Dear colleague, at fixed limiting current density $i_L$ the Wagner number of your copper bath has its minimum at half the limiting current:

$$\mathrm{Wa}_{\min}=\frac{4\kappa b}{L\,i_L}\qquad\text{at}\qquad i=\frac{i_L}{2}.$$

Below I derive this twice. The first route works with the resistance of the interface and the definition of the Wagner number. The second solves for the potential in a cell with a slightly wavy anode, and it shows that the relative ripple in the plating current is largest at the same point.

## Conventions and kinetics

The current density $i$ is counted positive when it flows into the cathode. The overpotential $\eta$ is positive in the cathodic direction. It is measured against the equilibrium potential for the bulk copper concentration, with the solution potential taken just outside the diffusion layer. Thus $\eta$ contains both the activation part and the part due to depletion. The slope $b$ belongs to a factor $e$ in current; the slope per decade is $b\ln 10$. The conductivity of the solution is $\kappa$, and $L$ is a fixed length that characterises the cell.

Let the mass-transfer coefficient $k_m$ be the same everywhere on the cathode. With $n$ electrons per ion, bulk concentration $c_b$ and surface concentration $c_s$, transport gives

$$i=nFk_m(c_b-c_s),\qquad i_L=nFk_mc_b,$$

and division gives $c_s/c_b=1-i/i_L$. A cathodic reaction of first order in copper, with the reverse reaction left out, then obeys

$$i=i_0\left(1-\frac{i}{i_L}\right)e^{\eta/b},\qquad 0<i<i_L. \tag{1}$$

Here $i_0$ is the exchange current density at bulk concentration. The Wagner number compares the differential resistance of a unit area of interface with the resistance of a solution column of length $L$ and unit cross-section:

$$\mathrm{Wa}=\frac{d\eta/di}{L/\kappa}=\frac{\kappa}{L}\frac{d\eta}{di}. \tag{2}$$

## First route: resistances as functions of current

Solve equation (1) for the overpotential:

$$\eta=b\left[\ln\frac{i}{i_0}-\ln\left(1-\frac{i}{i_L}\right)\right].$$

The first logarithm is the cost of driving the reaction at bulk concentration. The second is the extra cost of depletion. Differentiate each with respect to $i$, holding $i_0$, $i_L$ and $b$ fixed:

$$\frac{d\eta}{di}=\frac{b}{i}+\frac{b}{i_L-i}. \tag{3}$$

The interface therefore behaves as two differential resistances in series. The kinetic one, $b/i$, falls as the current rises. The depletion one, $b/(i_L-i)$, grows as the current approaches its limit. Put the two over a common denominator and insert the sum in equation (2):

$$\mathrm{Wa}=\frac{\kappa b\,i_L}{L\,i\,(i_L-i)}. \tag{4}$$

The current enters through the product $i(i_L-i)$ alone. Complete the square:

$$i(i_L-i)=\frac{i_L^2}{4}-\left(i-\frac{i_L}{2}\right)^2.$$

On the interval $0<i<i_L$ this product is positive. It is largest when the square vanishes, which happens at the single point $i=i_L/2$. Its value there is $i_L^2/4$. Since all the other factors in equation (4) are positive constants, the largest product gives the smallest Wagner number:

$$\mathrm{Wa}_{\min}=\frac{\kappa b\,i_L}{L}\,\frac{4}{i_L^2}=\frac{4\kappa b}{L\,i_L}.$$

This completes the first derivation. At the minimum the two resistances in equation (3) are equal, each being $2b/i_L$. Depletion then supplies half of the interfacial resistance, and the Wagner number is twice the value $\kappa b/(Li)$ that the kinetic term alone would give at that current.

Equation (4) is also unchanged when $i$ is replaced by $i_L-i$. Two currents placed symmetrically about half the limit therefore have the same Wagner number, although in one case the kinetic resistance dominates the sum and in the other the depletion resistance does.

The Wagner number relative to its minimum, $\mathrm{Wa}/\mathrm{Wa}_{\min}$, is plotted against $i/i_L$ with $i_L$, $\kappa$, $b$ and $L$ held fixed, together with the parts due to the two resistances in equation (3). The falling kinetic part and the rising depletion part cross at half the limiting current, directly below the minimum of their sum.

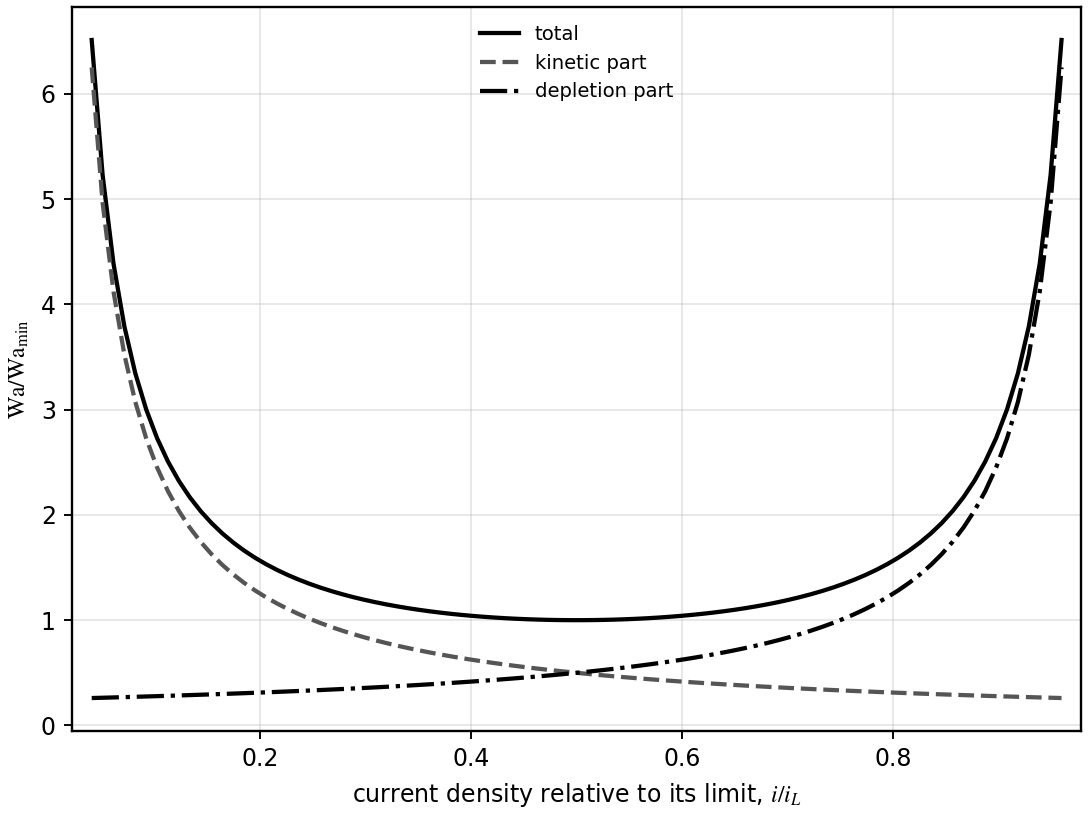

## Second route: the potential in a cell with a wavy anode

Now start from the field in the solution and leave equations (2) to (4) aside. Let the flat cathode lie at $y=0$ and the anode at

$$y=h+a\cos qx,$$

where $a$ is a small amplitude and $h$ is the mean gap. Insulating walls stand at $x=0$ and $x=\pi/q$. The solution next to the anode has one uniform potential $\phi_a$, and the cathode metal has one uniform potential. The mean current density is held at $i$ by the supply. I keep terms of first order in $a$.

**The field.** For uniform $\kappa$ and no accumulation of charge, the solution potential obeys $\nabla^2\phi=0$. With a flat anode it would be

$$\phi_0(y)=\phi_0(0)+\frac{i}{\kappa}y,$$

because the current towards the cathode is $+\kappa\,\partial\phi/\partial y$. The waviness adds a term that satisfies Laplace's equation and has zero normal slope at both side walls:

$$\phi_1=\left(A\cosh qy+B\sinh qy\right)\cos qx.$$

**The cathode.** Let the current density there be $i+i_1\cos qx$. Ohm's law at $y=0$ gives $i_1=\kappa qB$. Since the metal potential is uniform, the local change of overpotential equals the local change of solution potential, $A\cos qx$. With the differential conductance $g=di/d\eta$ of the interface at the mean operating point, $i_1=gA$. Hence

$$A=\frac{i_1}{g},\qquad B=\frac{i_1}{\kappa q}.$$

**The anode.** The potential on the wavy surface must equal $\phi_a$. To first order in $a$,

$$\phi_0(h)+\frac{i}{\kappa}a\cos qx+\left(A\cosh qh+B\sinh qh\right)\cos qx=\phi_a.$$

The uniform part fixes $\phi_0(h)=\phi_a$. The part in $\cos qx$ gives

$$i_1\left(\frac{\cosh qh}{g}+\frac{\sinh qh}{\kappa q}\right)=-\frac{ia}{\kappa}.$$

Multiply by $\kappa q$ and take the magnitude. The relative ripple $\rho=|i_1|/i$ is

$$\rho=\frac{aq}{\sinh qh+(\kappa q/g)\cosh qh}. \tag{5}$$

The minus sign, lost in the magnitude, says that the current is lower where the gap is wider. The kinetics enter equation (5) through the group $\kappa q/g$. This is the Wagner number of equation (2) for the length $L=1/q$, which the field problem has now produced by itself. The average of $\cos qx$ between the walls is zero, so the ripple leaves the mean current unchanged.

**The conductance.** Solve equation (1) for the current instead of the overpotential. Collecting the terms in $i$ gives

$$i=\frac{i_L}{1+e^{-u}},\qquad u=\frac{\eta-\eta_h}{b},\qquad \eta_h=b\ln\frac{i_L}{i_0}. \tag{6}$$

The current is a sigmoid in potential. Its slope is

$$g=\frac{di}{d\eta}=\frac{i_L}{b}\frac{e^{-u}}{(1+e^{-u})^2}=\frac{i_L}{b}\frac{1}{(e^{u/2}+e^{-u/2})^2}=\frac{i_L}{4b\cosh^2(u/2)}.$$

The hyperbolic cosine has its minimum, one, at $u=0$ and nowhere else. The conductance is therefore largest at $\eta=\eta_h$, where equation (6) gives $i=i_L/2$. The group in equation (5) becomes

$$\mathrm{Wa}=\frac{\kappa q}{g}=\frac{4\kappa b}{L\,i_L}\cosh^2\frac{u}{2},\qquad L=\frac1q, \tag{7}$$

and its minimum is again $4\kappa b/(Li_L)$ at half the limiting current. This completes the second derivation.

The denominator of equation (5) increases with $\mathrm{Wa}$, since $\cosh qh$ is positive. For a fixed cell geometry, fixed $\kappa$ and fixed $i_L$, the relative ripple is therefore largest where $\mathrm{Wa}$ is smallest. That gives the statement "worst at half the limiting current" a definite meaning: it concerns the ripple divided by the mean current.

The two forms of the Wagner number agree at every current. From equation (6), $e^u=i/(i_L-i)$, and so

$$4\cosh^2\frac u2=e^u+2+e^{-u}=\frac{i}{i_L-i}+2+\frac{i_L-i}{i}=\frac{i_L^2}{i(i_L-i)}.$$

Inserted in equation (7), this returns equation (4).

## What each route assumes

Both routes use equation (1), and with it these premises:

- The cathodic reaction is of first order in copper, has a constant slope $b$, and has no reverse reaction.
- The limiting current density is the same at every point of the cathode and does not change with $i$.
- The conductivity is uniform and does not change with $i$.
- The relation between $i$ and $\eta$ is local, so that diffusion along the cathode within the diffusion layer is left out.

The first route adds the definition of $\mathrm{Wa}$ and a length $L$ that stays fixed as the current is varied. It needs no cell shape and no solution of Laplace's equation. In return, it locates the minimum of a ratio of resistances and makes no statement about a current profile.

The second route adds the parallel cell, the insulating walls, the uniform potentials at the anode and in the cathode metal, and a diffusion layer of zero thickness in the field problem. It also adds the expansion to first order in $a$. It does not require a large Wagner number, and it yields the profile as well as the minimum.

## Numbers for a model of your bath

Take your limiting current density, $i_L=$ 10 mA/cm². For the rest I use a model bath with assumed values: a conductivity of 0.08 S/cm, a slope $b$ of 50 mV, and a length $L=1/q$ of 2 cm. The slope corresponds to 115 mV per decade, and the length to a distance of 6.28 cm between the side walls. The assumed mean gap is 2 cm and the assumed anode amplitude 1 mm.

At half the limit the interface has a differential resistance of $4b/i_L=$ 20 Ω cm². The solution column has $L/\kappa=$ 25 Ω cm². Their ratio is the minimum Wagner number of the model, 0.800.

Equations (4) and (5) give the following values:

| $i$ (mA/cm²) | $\mathrm{Wa}$ | relative ripple $\rho$ (%) | absolute ripple $\rho i$ (mA/cm²) |
|---:|---:|---:|---:|
| 1 | 2.22 | 1.09 | 0.0109 |
| 3 | 0.952 | 1.89 | 0.0567 |
| 5.0 | 0.800 | 2.07 | 0.104 |
| 7 | 0.952 | 1.89 | 0.132 |
| 9 | 2.22 | 1.09 | 0.0977 |

The second and third columns are symmetric about the middle row, as equation (4) requires. The last column is not, because the mean current has been multiplied back in.

The width of the minimum follows from either form of $\mathrm{Wa}$. Setting it equal to twice its minimum in equation (4) gives

$$\frac{i}{i_L}=\frac12\left(1\pm\frac{1}{\sqrt2}\right).$$

In the model bath these limits are 1.46 and 8.54 mA/cm². Equation (7) gives the same interval as a range of overpotential of total width $4b\,\mathrm{arcosh}\sqrt2$, here 176 mV, centred on $\eta_h$.

## Which ripple you would measure

Suppose that the current efficiency is uniform and independent of $i$, and that the deposit is too thin to alter the cell geometry. By Faraday's law the local thickness is then proportional to the local current density multiplied by the plating time. There are two ways to compare runs at different currents.

**Equal mean thickness.** The time is chosen so that $it$ is constant. The thickness amplitude is $\rho$ times the mean thickness, and its maximum lies at $i=i_L/2$. For a mean thickness of 1000 nm the model gives an amplitude of 20.7 nm at half the limit and 10.9 nm at 1 mA/cm².

**Equal time.** The thickness amplitude is now proportional to the absolute ripple $\rho i$. Write $x=i/i_L$, $s=\sinh qh$ and $c=\cosh qh$. Equations (4) and (5) give

$$\rho i=4aq\,i_L\,\frac{x^2(1-x)}{D},\qquad D=4s\,x(1-x)+c\,\mathrm{Wa}_{\min}.$$

Differentiate the fraction:

$$\frac{d}{dx}\frac{x^2(1-x)}{D}=\frac{x}{D^2}\left[4s\,x(1-x)^2+c\,\mathrm{Wa}_{\min}(2-3x)\right].$$

The bracket is positive for $0<x\le 2/3$. Between $2/3$ and one both of its terms decrease, and at $x=1$ it equals $-c\,\mathrm{Wa}_{\min}$. It therefore has one zero, which lies above two thirds of the limiting current. In the model bath the largest absolute ripple occurs at $i=$ 7.33 mA/cm².

Runs of equal time and runs of equal mean thickness thus put the worst case at different currents. To test the minimum of the Wagner number, divide each thickness amplitude by the mean thickness of its own run.

## Changing the agitation

The minimum belongs to a scan of $i$ at fixed $i_L$. If you instead hold $i$ and raise $i_L$ by uniform agitation, equation (3) gives

$$\frac{\partial\mathrm{Wa}}{\partial i_L}=-\frac{\kappa b}{L\,(i_L-i)^2}<0.$$

The depletion resistance shrinks, the Wagner number falls, and by equation (5) the ohmic ripple grows. Take a bath at half its limit and double the limit while keeping the current. The new Wagner number is

$$\frac{\kappa b}{L}\left(\frac{2}{i_L}+\frac{2}{3i_L}\right)=\frac{8\kappa b}{3L\,i_L}=\frac23\,\mathrm{Wa}_{\min},$$

where $i_L$ and $\mathrm{Wa}_{\min}$ are the values before the change. In the model bath it drops from 0.800 to 0.533, and the relative ripple rises from 2.07 % to 2.50 %. The bath has moved away from half its limit, yet its ripple has increased, because the minimum itself has moved: for the doubled limit it is $2\kappa b/(Li_L)$, at a current equal to the old limit.

If the current is doubled together with the limit, the ratio $i/i_L$ stays at one half and the Wagner number halves. To keep $\mathrm{Wa}_{\min}$ unchanged when $i_L$ is raised by some factor, $\kappa b/L$ must be raised by the same factor.